# Counting the pieces of a molecule

Three small model crystals take up O₂ at fixed temperature, each from a large gas reservoir. Every absorbed molecule creates $n$ defects, which are dilute, don't interact and are placed independently. There are no other sources of these defects. The curves come from summing the statistical weights of all possible uptakes $m$. The dotted Poisson curve is the reference case $n=1$.

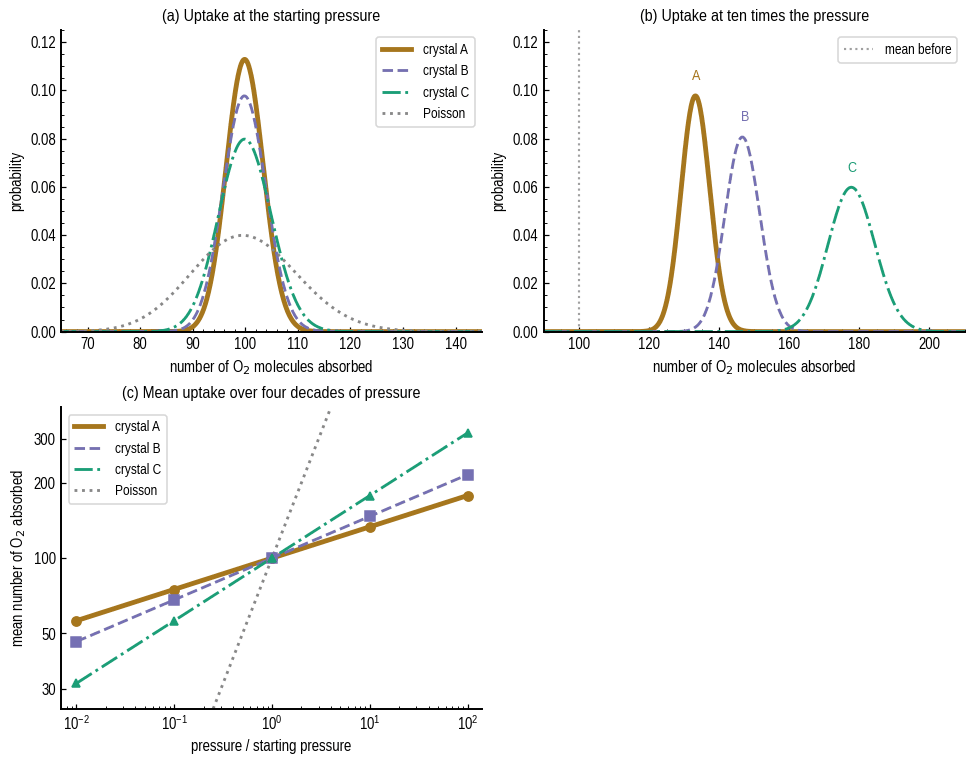

**Exercise.** Find $n$ for crystals A and C from panel (a) alone. Then use panel (b) to test whether your value for A could be wrong by one.

## Solution

**From weights to width.** Each kind of defect has a number proportional to $m$, and placing one more carries a factor $\propto 1/m$. At pressure $P$, one further absorption therefore changes the statistical weight $W$ by

$$\frac{W(m+1)}{W(m)}\approx\frac{cP}{m^n}=\left(\frac{m^*}{m}\right)^n,$$

where $c$ is constant and $m^*$ is the most probable uptake. Near the peak, the logarithm of this ratio is $-n(m-m^*)/m^*$. This describes a Gaussian of variance $m^*/n$.

All curves in (a) share the same centre and the same area, so their heights $h$ scale as $\sqrt n$:

$$n=\left(\frac{h}{h_{\text{Poisson}}}\right)^2.$$

**Reading the peaks.** The dash-dotted peak is twice as high as the dotted one, so $n_C=4$. For A,

$$n_A\approx\left(\frac{0.113}{0.040}\right)^2\approx 8.0.$$

**Testing the integer.** The same ratio gives $m^*\propto P^{1/n}$. Tenfold pressure should move A's peak from 100 to $100\times10^{1/n}$:

| $n$ | predicted peak |
|---|---|
| 7 | 139 |
| 8 | 133 |
| 9 | 129 |

The solid peak in (b) selects one row, and it confirms the count from (a).

**What the count means.** Fluctuations at one pressure already contain the response to another: the variance equals $dm^*/d\ln P$. A narrow peak belongs to a crystal whose uptake hardly follows the gas. Eight fits an oxide like Cu₂O, where one O₂ creates four copper vacancies and four holes. The width fixes only their total, however; five of one kind and three of another would give the same $n$.